# Does Miller's rule survive a second resonance?

A weakly anharmonic oscillator gives $\chi^{(2)}(2\omega)=\Delta\,\chi^{(1)}(2\omega)\,\chi^{(1)}(\omega)^2$ with constant $\Delta$. Where does the assumption of a single resonance enter? What does dropping it do to $d_{33}$ of a ferroelectric memory oxide, and to the high-frequency sum rules?

## Answer

**Where it enters**

Take independent classical oscillators of kinds $j$, with densities $N_j$, common charge $q$, mass $m$ and damping $\gamma>0$, in potentials $V_j=m\omega_j^2x^2/2+g_jx^3/6$. They move along the polar axis, driven by the macroscopic field:

$$m(\ddot x+\gamma\dot x+\omega_j^2x)+\tfrac12g_jx^2=qEe^{-i\omega t}+\text{c.c.}$$

In SI units, write the polarization amplitude at $2\omega$ as $\varepsilon_0\chi^{(2)}E^2$, and set $d_{33}=\chi^{(2)}/2$. With $D_j(\omega)=\omega_j^2-\omega^2-i\gamma\omega$, the displacement amplitudes at $\omega$ and $2\omega$, to first order in $g_j$, are $x_1=qE/[mD_j(\omega)]$ and $x_2=-g_jx_1^2/[2mD_j(2\omega)]$. Adding the dipoles gives

$$\chi^{(1)}(\omega)=\frac{q^2}{\varepsilon_0m}\sum_j\frac{N_j}{D_j(\omega)},\qquad \chi^{(2)}(2\omega)=-\frac{q^3}{2\varepsilon_0m^3}\sum_j\frac{N_jg_j}{D_j(2\omega)D_j(\omega)^2}.\tag{1}$$

If all $\omega_j$ coincide, the denominators cancel in Miller's ratio, leaving

$$\Delta=-\frac{\varepsilon_0^2\langle V'''\rangle}{2N^2q^3},\tag{2}$$

where $N=\sum_jN_j$ and $\langle V'''\rangle=\sum_jN_jg_j/N$. This cancellation is the step that uses the single resonance.

**The first correction**

For distinct $\omega_j$, define $\Delta(\omega)$ as the same ratio. Let $\gamma\to0$, keep $2\omega$ below every $\omega_j$, and suppose $\chi^{(2)}(0)\neq0$. The shares of kind $j$ in the static linear and quadratic responses are

$$a_j\propto N_j/\omega_j^2,\qquad b_j\propto N_jg_j/\omega_j^6,$$

each set normalized to unit sum. Expand $1/D_j(\omega)=\omega_j^{-2}(1+\omega^2/\omega_j^2+\dots)$. In both numerator and denominator of the ratio, the factor at $2\omega$ contributes $4\omega^2$ and the two factors at $\omega$ contribute $2\omega^2$, so

$$\frac{\Delta(\omega)}{\Delta(0)}=1+6\omega^2\sum_j\frac{b_j-a_j}{\omega_j^2}+O(\omega^4).$$

For two resonances the correction is

$$\delta=6\omega^2(b_1-a_1)\left(\frac1{\omega_1^2}-\frac1{\omega_2^2}\right).\tag{3}$$

It is positive when the lower resonance has a larger share of the quadratic response than of the linear one.

**Its size**

Take a model oxide with assumed parameters $\hbar\omega_1=$ 5 eV, $\hbar\omega_2=$ 10 eV, $N_2/N_1=$ 2 and $g_2/g_1=$ 1. Then $a_1=$ 0.667 and $b_1=$ 0.970, and the model gives:

| Pump wavelength | $d_{33}(\omega)/d_{33}(0)$, constant $\Delta$ | Same, from (1) | $\delta$, from (3) | $\Delta(\omega)/\Delta(0)-1$, from (1) |
|---|---|---|---|---|
| 1550 nm | 1.13 | 1.17 | 3.5 % | 3.7 % |
| 1064 nm | 1.31 | 1.42 | 7.4 % | 8.3 % |

Miller's rule, calibrated at zero frequency, underestimates the model's $d_{33}$ at both wavelengths.

The ratio $d_{33}(\omega)/d_{33}(0)$ is plotted against pump wavelength for the same model oxide, with resonances at 5 and 10 eV, $N_2/N_1=$ 2, $g_2/g_1=$ 1 and $\gamma\to0$. Miller's rule lies below the full result (1) throughout, and the gap widens toward short wavelengths, as $2\omega$ approaches the lower resonance. Multiplying the rule by $1+\delta$, with $\delta$ from (3), closes most of the gap over the range shown.

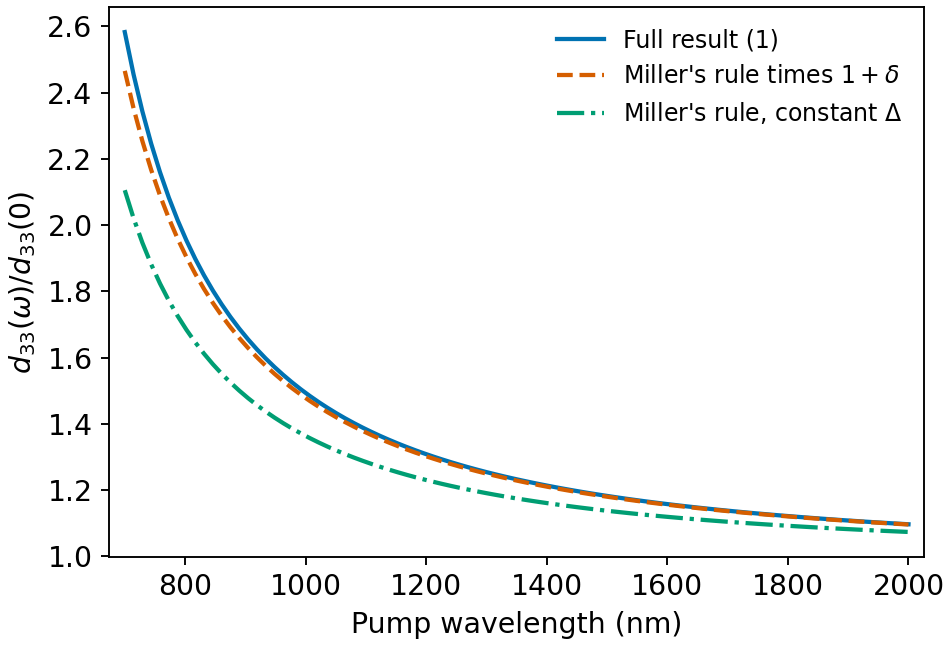

**The sum rules survive**

Restore $\gamma>0$. At high frequency $D_j(2\omega)D_j(\omega)^2\to-4\omega^6$ for every $j$, hence

$$\omega^6\chi^{(2)}\to C=\frac{Nq^3\langle V'''\rangle}{8\varepsilon_0m^3}.$$

All poles of (1) lie in the lower half-plane, and $\operatorname{Im}\chi^{(2)}$ is odd in real $\omega$. Integrate $\omega^n\chi^{(2)}$ along the real axis and close the contour above. The arc contributes nothing for $n=1,3$ and $i\pi C$ for $n=5$, so

$$\int_0^\infty\omega\operatorname{Im}\chi^{(2)}d\omega=\int_0^\infty\omega^3\operatorname{Im}\chi^{(2)}d\omega=0,\qquad\int_0^\infty\omega^5\operatorname{Im}\chi^{(2)}d\omega=-\frac{\pi C}{2}.$$

These results do not require a constant $\Delta$. With several resonances, (2) is the limit $\Delta(\infty)$. Inserting the static $\Delta(0)$ into (2) instead would overestimate the model's $\langle V'''\rangle$, and with it $C$, by a factor of 2.75.